# Thickness of oxide films at other voltages

We calculated the growth of a compact oxide film at 300 K for three values of the potential drop $V$ across it, each held fixed in time. The slow step is the jump of a metal ion into the oxide over a barrier that the field $V/X$ lowers, where $X$ is the film thickness. The parameters are rough values that give thicknesses like those of native films on aluminium. At $10^6$ s, doubling the voltage from 0.8 to 1.6 V multiplies the thickness by only about 1.9 (Fig. 1a). The missing part is a matter of time, as panel (b) shows.

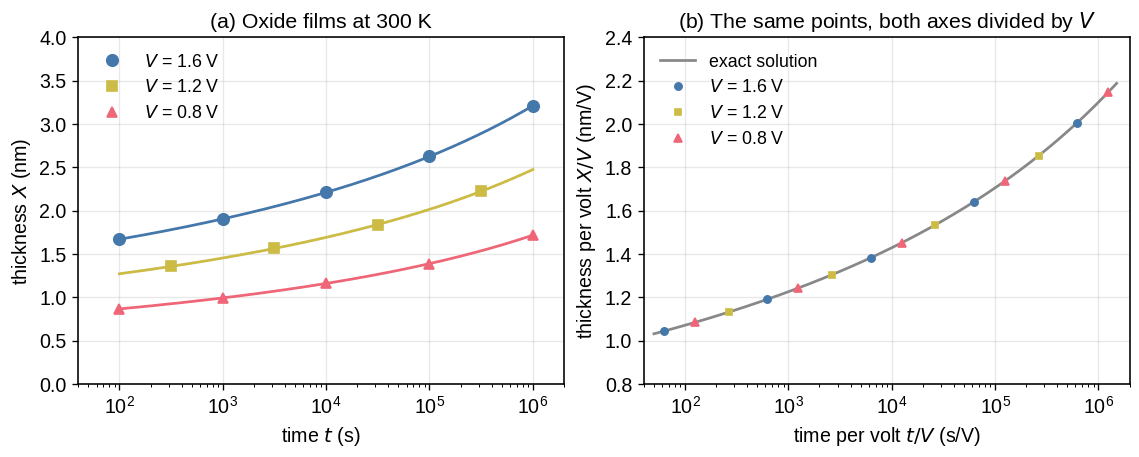

**Figure 1.** Calculated oxide growth at 300 K under a fixed potential drop $V$. (a) Thickness $X$ against time $t$; lines are solutions of the growth equation, and symbols mark selected times on them. (b) The same symbols with thickness and time both divided by $V$. The grey line is the solution for $V=1$ V. Ion charge $3e$, zero-field barrier 1.35 eV, distance from well to barrier top 0.15 nm; growth starts from zero thickness. Time axes are logarithmic.

The growth rate depends on voltage and thickness only through the field. A film at twice the voltage therefore meets the same fields, and grows at the same rates, at twice the thickness. With twice the distance to cover, it needs twice the time. This places all symbols in Fig. 1b on one line, which also serves for voltages that were not drawn. For a film at 2.0 V after $10^5$ s, the line is read at $t/V=5\times10^4$ s/V and the ordinate is multiplied by 2.0 V. Within reading accuracy, the result is the thickness at the last blue circle in Fig. 1a. An extra 0.4 V thus does the work of a tenfold longer wait, provided that electrons cross the oxide fast enough to maintain the higher voltage.

The shared line does not depend on the exponential form of the rate. Any rate set by the field alone would bring the films together in the same way, if growth starts from negligible thickness. Applied to measured films, the construction in Fig. 1b would therefore test whether the field alone controls growth; the shape of the line would have to tell how the rate depends on that field.